# Three trimming electrodes on a ring: the first-order assumption and its correction

> In first order, narrow softening electrodes at angles $p_j$ add vectors proportional to $V_j^2e^{2inp_j}$ to the split of mode $n$. They can null every small split if and only if these directions positively span the plane, which takes at least three electrodes.

The assumption examined is "in first order": terms in $V^2$ are kept and terms in $V^4$ are dropped.

**On "mode $n$".** The ring is thin and inextensible, with mean radius $R$, radial width $t$, height $h$, density $\rho$ and the same Young's modulus $E$ along every tangent. It vibrates in its plane, without damping or rotation. Its outward displacement is

$$w(\theta)=\sum_{m\ge1}\left(a_m\cos m\theta+b_m\sin m\theta\right),$$

and its tangential displacement $v$ obeys $v'=-w$. The bending energy is $(EI/2R^3)\int(w''+w)^2d\theta$ with $I=ht^3/12$, and the kinetic energy is $\tfrac12\rho thR\int(\dot w^2+\dot v^2)\,d\theta$. The support is modelled as a uniform bed of massless isotropic springs, with energy $(\sigma K_0/2\pi)\int(w^2+v^2)\,d\theta$, where $K_0=\pi EI/R^3$ and $\sigma$ is a positive number. Integration gives each of $a_m$ and $b_m$ the stiffness and mass

$$K_m=K_0\left[(m^2-1)^2+\sigma\left(1+m^{-2}\right)\right],\qquad M_m=\pi\rho thR\left(1+m^{-2}\right).\tag{1}$$

The working pair $\mathbf q=(a_n,b_n)^T$, with $n\ge2$, is thus degenerate at $\omega_n^2=K_n/M_n$.

**On "the split" as a vector.** Write the perturbed stiffness of the pair as $K_n(1+D)$, with $D$ a real symmetric $2\times2$ matrix, and define

$$Z=D_{11}-D_{22}+2iD_{12}.\tag{2}$$

The eigenvalues of $D$ differ by $|Z|$. The relative split $\delta=(\omega_+^2-\omega_-^2)/2\omega_n^2$, which is $(\omega_+-\omega_-)/\omega_n$ to leading order, therefore equals $|Z|/2$. Nulling it imposes two real conditions.

The imperfection is taken to be a traceless matrix $D_0$ that acts within the pair and couples it to no other mode. Its split vector is $Z_0$, and $z=|Z_0|$ counts as a first-order quantity.

**On "narrow" and "softening".** Electrode $j$ stands outside the ring, with area $A$ and rest gap $g$, at a fixed voltage $V_j$ relative to the ring's surface, which is taken as an equipotential. Narrow means that it acts on the displacement at one angle, $w_j=w(p_j)$. As a parallel-plate vacuum capacitor at fixed voltage it has the potential energy $-\varepsilon_0AV_j^2/[2(g-w_j)]$.

Let $y_j$ be the static value of $w_j/g$. The first derivative of the energy gives an outward force $F_j$, and the second an added stiffness $-K_n\kappa_j$:

$$F_j=\frac{K_ng\,x_j}{2(1-y_j)^2},\qquad \kappa_j=\frac{x_j}{(1-y_j)^3},\qquad x_j=\frac{\varepsilon_0AV_j^2}{K_ng^3}.\tag{3}$$

For an open gap, $y_j<1$, neither sign of the voltage makes $\kappa_j$ negative.

**On "in first order": where it enters.** It enters twice. First, the gaps are held at their rest value, so that $\kappa_j=x_j$. Second, the vibration is given the unperturbed shape, so that its amplitude at electrode $j$ is $\mathbf u_j^T\mathbf q$, with $\mathbf u_j=(\cos np_j,\sin np_j)^T$. These two steps give $D=D_0-\sum_jx_j\mathbf u_j\mathbf u_j^T$. By (2) and the double-angle formulas,

$$Z=Z_0-\sum_jx_je_j,\qquad e_j=e^{2inp_j}.\tag{4}$$

The constant of proportionality in the opening statement is thus negative.

**On "at least three".** By (4), a null needs $Z_0=\sum_jx_je_j$ with all $x_j\ge0$. These combinations form a cone, and a cone that contains every small vector is the whole plane. That is the meaning of positive spanning.

Any two vectors lie in a closed half-plane whose edge passes through the origin, and so do their non-negative combinations. Two electrodes therefore fail. The three directions $1$, $e^{2\pi i/3}$, $e^{4\pi i/3}$ succeed, because every $Z_0$ lies in one of the three sectors between them and is a non-negative combination of that sector's edges.

**On the first dropped term: the bias moves the ring.** A force $F_l$ at $p_l$ drives $a_m$ with $F_l\cos mp_l$ and $b_m$ with $F_l\sin mp_l$. It displaces the ring at $\theta$ by $F_l\sum_m\cos m(\theta-p_l)/K_m$. With (3), the static equilibrium is

$$y_j=\frac12\sum_l\frac{S(p_j-p_l)\,x_l}{(1-y_l)^2},\qquad S(\varphi)=\sum_{m\ge1}\frac{K_n}{K_m}\cos m\varphi.\tag{5}$$

The imperfection would change $S$ by an amount of order $z$, which reaches $Z$ in third order. To leading order $y_j=\tfrac12\sum_lS(p_j-p_l)x_l$, and expanding $(1-y_j)^{-3}$ gives

$$\kappa_j=x_j+\frac32\,x_j\sum_lS(p_j-p_l)\,x_l+O(x^3).\tag{6}$$

The strength of each electrode now depends on the voltages of all of them.

**On the second dropped term: the mode changes shape.** Let $w_l$ now denote the vibration amplitude about that equilibrium. Electrode $l$ exerts the oscillating force $K_n\kappa_lw_l$. Each mode $m\ne n$ responds with $K_m-\omega^2M_m$ in place of $K_m$, so that

$$w_j=\mathbf u_j^T\mathbf q+\sum_lG(p_j-p_l)\,\kappa_lw_l,\qquad G(\varphi)=\sum_{m\ne n}\frac{K_n\cos m\varphi}{K_m-\omega_n^2M_m}.\tag{7}$$

No denominator vanishes, because $K_m/M_m$ rises strictly with $m$. Putting $\omega_n$ for $\omega$ in $G$ is again an error of third order in $Z$.

The pair itself obeys

$$\left[K_n(1+D_0)-\omega^2M_n\right]\mathbf q=K_n\sum_j\kappa_j\mathbf u_jw_j.$$

Iterating (7) once and inserting the result gives

$$D=D_0-\sum_j\kappa_j\mathbf u_j\mathbf u_j^T-\sum_{j,l}\kappa_j\kappa_l\,G(p_j-p_l)\,\mathbf u_j\mathbf u_l^T.$$

**On what replaces the first-order sum.** The function $G$ is even, so the double sum is symmetric. By (2), the symmetric part of $\mathbf u_j\mathbf u_l^T$ has the split vector $e^{in(p_j+p_l)}$. With (6), the split through second order is

$$Z=Z_0-\sum_jx_je_j-\sum_{j,l}x_jx_l\left[\frac32S(p_j-p_l)\,e_j+G(p_j-p_l)\,e^{in(p_j+p_l)}\right].\tag{8}$$

The $S$ terms change the lengths of the original vectors. The $G$ terms with $j\ne l$ add vectors along the line that bisects the angle between $e_j$ and $e_l$. The expansion presumes that $S(0)\sum_jx_j$ and $\max|G|\sum_jx_j$ are small against unity, and that the frequency shifts are small against the distance to the modes $n\pm1$.

Moving an electrode by $\pi/n$ leaves its $e_j$ unchanged but changes the arguments of $S$ and $G$. Layouts that are equivalent in (4) can therefore differ in (8).

**On whether the count survives.** Take two electrodes with $e_2\ne-e_1$. Both directions have the projection $c=|e_1+e_2|/2>0$ on their bisector. The electrode terms subtracted in (8) then have a projection of at least

$$c\,(x_1+x_2)-C\,(x_1+x_2)^2,\qquad C=\tfrac32S(0)+\max|G|.$$

This is positive for $0<x_1+x_2<c/C$, so no voltages in that range null a split that points against the bisector.

If $e_2=-e_1$, choose $p_1=0$, so that $e^{inp_2}=\pm i$. Every electrode term in (8) is then real except $\pm2iG(p_2)x_1x_2$. The layout fixes the sign of this term, and the splits that can be nulled still lie in a half-plane.

Three positively spanning directions have a vanishing combination with strictly positive weights. Adding a multiple of it to a solution of (4) makes every $x_j$ positive and of order $z$. The linear part of (8) has rank two, so the implicit function theorem gives a null of (8) within order $z^2$ of this solution, and its $x_j$ stay positive for small $z$. For voltages that tend to zero with the split, the minimum remains three through second order, while the required voltages change.

**On one number for the correction.** Let $e_1=1$ and $e_2=e^{2\pi i/3}$, so that $|e_1+e_2|=1$. Put the split midway between them, $Z_0=z(e_1+e_2)$, and set $x_1=x_2=x$, $x_3=0$. With $\Delta=p_2-p_1$ one has $e_1+e_2=2\cos(n\Delta)\,e^{in(p_1+p_2)}$, and (8) becomes

$$Z=(e_1+e_2)\left(z-x-\Lambda x^2\right),\qquad \Lambda=\Lambda_S+\Lambda_G,\tag{9}$$

$$\Lambda_S=\frac32\left[S(0)+S(\Delta)\right],\qquad \Lambda_G=G(0)+\frac{G(\Delta)}{\cos n\Delta}.$$

A split along $e_1$, trimmed by electrode 1 alone, obeys the same equation with $e_1$ as the prefactor and the terms in $\Delta$ omitted.

The first-order setting $x=z$ leaves the fraction $|\Lambda|z$ of the original split. The null lies at $x=z-\Lambda z^2+O(z^3)$. By (3), the first-order and corrected voltages are

$$V^{(1)}=\sqrt{\frac{zK_ng^3}{\varepsilon_0A}},\qquad V^{(2)}=V^{(1)}\left(1-\frac{\Lambda z}{2}\right).\tag{10}$$

Since $\Lambda$ is built from ratios of the quantities in (1), it is fixed by $n$, $\sigma$ and the angles. At given $\sigma$ the modulus and the dimensions enter through $V^{(1)}$, and the density drops out.

**On the $n=4$ diamond ring.** Take the ring in a (111) plane, in uniaxial stress along its tangent. For a cubic crystal with compliances $s_{ik}$ and direction cosines $l_i$,

$$\frac1E=s_{11}-2\left(s_{11}-s_{12}-\tfrac12s_{44}\right)\left(l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2\right).$$

In this plane $l_1+l_2+l_3=0$, which makes the last bracket $1/4$ for every tangent, as (1) requires. The compliances follow from $s_{11}-s_{12}=1/(C_{11}-C_{12})$, $s_{11}+2s_{12}=1/(C_{11}+2C_{12})$ and $s_{44}=1/C_{44}$. The compiled values (Ioffe Institute, 300 K) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. They give $E$ = 1165 GPa.

The remaining parameters are assumed, so the results belong to this model:

- Ring: $R$ = 500 µm, $t$ = 10 µm, $h$ = 20 µm.
- Support: $\sigma$ = 5.
- Electrodes: height $h$, arc length 20 µm, gap $g$ = 1 µm.
- Initial split: $\delta_0$ = 0.0002, so that $z=2\delta_0$.

Then $K_4$ = 1.12 × 10⁴ N/m and $V^{(1)}$ = 35.63 V.

Two layouts give the same three directions $1$, $e^{2\pi i/3}$, $e^{4\pi i/3}$. The compact one has $(p_1,p_2,p_3)=(0,\pi/12,\pi/6)$, and the spread one has $(0,4\pi/3,2\pi/3)$. The sums in (5) and (7) are:

| $\varphi$ | $S(\varphi)$ | $G(\varphi)$ |
|---|---|---|
| $0$ | 43.3 | -1.61 |
| $\pi/12$ | 38.1 | -2.24 |
| $4\pi/3$ | -16.3 | -0.78 |

**On the size of the correction.** Equations (9) and (10) give:

| Active electrodes | $\Lambda_S$ | $\Lambda_G$ | Split left at $V^{(1)}$, $\Lambda z$ (%) | $V^{(2)}$ (V) |
|---|---|---|---|---|
| One | 65.0 | -1.61 | 2.53 | 35.18 |
| Two, compact | 122.2 | -6.08 | 4.64 | 34.80 |
| Two, spread | 40.5 | -0.05 | 1.62 | 35.34 |

In all three cases $\Lambda$ is positive, so the first-order voltage overshoots the null. In all three, the gap term is more than ten times the shape term in magnitude.

Equation (9), with $x=z\,(V/V^{(1)})^2$, gives the remaining fraction $|Z|/z$ of the split at any voltage, plotted here for $n=4$, $\sigma$ = 5 and $\delta_0$ = 0.0002. In first order the three cases share one curve, which vanishes at $V^{(1)}$ = 35.63 V. The $V^4$ term moves each null to a lower voltage, close to its $V^{(2)}$ and lowest for the compact pair, so that at $V^{(1)}$ each corrected curve has already risen again to $\Lambda z$.

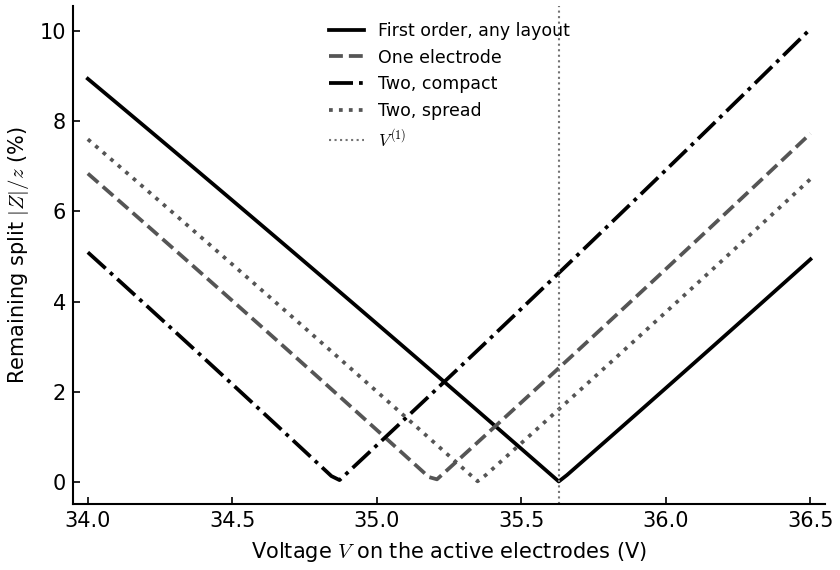

The gap term is large because the static force acts on modes softer than the working pair. Translation on the support ($m=1$) and the oval mode ($m=2$) supply 88% of $S(0)$. Translation alone contributes $K_4/(2\sigma K_0)$ = 23.0, so the size of the correction depends on the assumed support.

The compact pair leaves more than twice the residue of the spread pair. With $S(\pi/12)>0$, each of its electrodes pulls the ring toward the other one as well. With $S(4\pi/3)<0$, each electrode of the spread pair widens the other's gap.

**On the orders beyond the second.** For a check, (5) is solved without expansion and $\kappa_j$ is taken from (3). The stiffness matrix of all modes up to $m=16$, with $D_0$ and the electrode springs included, is then diagonalised against the masses. The remaining split, as a percentage of $\delta_0$, is:

| Active electrodes | At $V^{(1)}$ (%) | At $V^{(2)}$ (%) |
|---|---|---|
| One | 2.62 | 0.03 |
| Two, compact | 4.96 | 0.09 |
| Two, spread | 1.65 | 0.01 |

All eigenvalues are positive, so these equilibria are stable. At $V^{(1)}$ the estimate $\Lambda z$ lies within a tenth of the computed residue in each case. The corrected voltage lowers each residue by more than a factor of ten.

**On "small".** By (9), the first-order voltages leave a split $2|\Lambda|\delta_0^2$. They meet a tolerance $\delta_{\rm tol}$ when

$$\delta_0\le\sqrt{\frac{\delta_{\rm tol}}{2|\Lambda|}}.$$

For a tolerance of 1 × 10⁻⁶ and a split midway between $e_1$ and $e_2$, this bounds $\delta_0$ by 6.6 × 10⁻⁵ in the compact layout and by 1.1 × 10⁻⁴ in the spread one. The assumed split exceeds both bounds, so this ring needs the $V^4$ terms of (8) to reach that tolerance.